# Curtain manifold: what if the holes are not linear?

The hyperbolic-cosine law for a perforated injector assumes that each hole's flow is proportional to its pressure drop. This page replaces that assumption with a quadratic hole law and derives the first correction.

## Where linearity enters

A tube of length $L$ is fed at $x=0$ and closed at $x=L$. It has $N$ identical holes, treated as a continuous, uniform leak. Gas density, viscosity and outside pressure are uniform, and the tube's pressure drop is viscous.

Let $s=1-x/L$ be the scaled distance from the closed end, $P$ the tube pressure minus the outside pressure, $F$ the volume flow along the tube towards the closed end, and $q$ the volume flow per hole. With total tube resistance $R_t$,

$$\frac{dP}{ds}=R_tF,\qquad \frac{dF}{ds}=Nq,\qquad F(0)=0,$$

so that

$$\frac{d^2P}{ds^2}=NR_t\,q .$$

Linearity enters here. Setting $P=R_hq$, with hole resistance $R_h$, gives $q''=m^2q$ with $m^2=R_t/(R_h/N)$. Since $q'(0)=0$,

$$\frac{q(x)}{q(L)}=C,\qquad C=\cosh(ms).$$

## The first correction

Add a kinetic loss to the hole law: $P=R_hq+Bq^2$. Define $y=q/q(L)$ and $\varepsilon=Bq(L)/R_h$, the ratio of kinetic to viscous drop in the last hole. Then

$$(y+\varepsilon y^2)''=m^2y,\qquad y(0)=1,\quad y'(0)=0 .$$

Insert $y=C+\varepsilon y_1$ and keep first order in $\varepsilon$. Because $(C^2)''=2m^2\cosh(2ms)$,

$$y_1''-m^2y_1=-2m^2\cosh(2ms),\qquad y_1(0)=y_1'(0)=0,$$

which gives $y_1=\tfrac23[\cosh(ms)-\cosh(2ms)]$. With $\cosh(2ms)=2C^2-1$,

$$\boxed{\frac{q(x)}{q(L)}=C-\frac{2\varepsilon}{3}(C-1)(2C+1)+O(\varepsilon^2)}$$

The correction is negative for $s>0$. At fixed $m$ and small $\varepsilon$, the kinetic loss therefore flattens the distribution, removing a fraction $\tfrac{2\varepsilon}{3}(2C+1)$ of the excess $C-1$.

## Size in the hydrogen curtain

For round holes of diameter $d$ and length $\ell$ and a tube of bore $D$, Poiseuille's law gives $R_h=128\mu\ell/(\pi d^4)$ and $R_t=128\mu L/(\pi D^4)$. A kinetic loss of $K\rho v^2/2$, with mean hole velocity $v=4q/(\pi d^2)$, gives

$$m^2=\frac{NLd^4}{\ell D^4},\qquad \varepsilon=\frac{K\rho\,q(L)}{16\pi\mu\ell}.$$

The model manifold has $N=$ 20, $L=$ 500 mm, $D=$ 10 mm, $d=$ 1 mm and $\ell=$ 2 mm. The last hole passes 0.3 cm³/s at 300 K and 1 atm. Assumed parameters are $\mu=$ 9 × 10⁻⁶ Pa s and $K=$ 2. The ideal-gas density for a molecular mass of 2.016 amu is 0.0819 kg/m³.

These inputs give $m=$ 0.707 and $\varepsilon=$ 0.0543. The ratio of first to last hole flow is:

| Hole model | $q(0)/q(L)$ |
|---|---|
| Linear | 1.261 |
| With first correction | 1.227 |
| Full quadratic law | 1.231 |

The last row solves for $Y=q(0)/q(L)$ in

$$m=\int_1^Y\frac{(1+2\varepsilon y)\,dy}{\sqrt{y^2-1+\tfrac{4\varepsilon}{3}(y^3-1)}},$$

obtained by multiplying the quadratic-law equation by $2(y+\varepsilon y^2)'$ and integrating twice.

The first correction removes 12.7 % of the linear model's excess flow at the inlet. The full quadratic law removes 11.2 %.

The first correction falls increasingly below the full quadratic law as the last-hole flow $q(L)$ grows. The curves show $q(0)/q(L)$ for the three hole models, with the geometry, gas conditions and $K$ held fixed, so that $m=$ 0.707 throughout and $\varepsilon$ rises in proportion to $q(L)$. The vertical line marks the model manifold's 0.3 cm³/s.

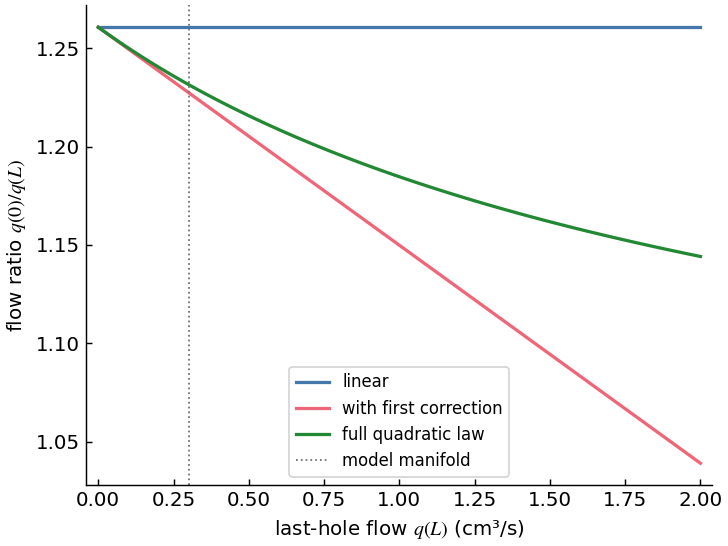

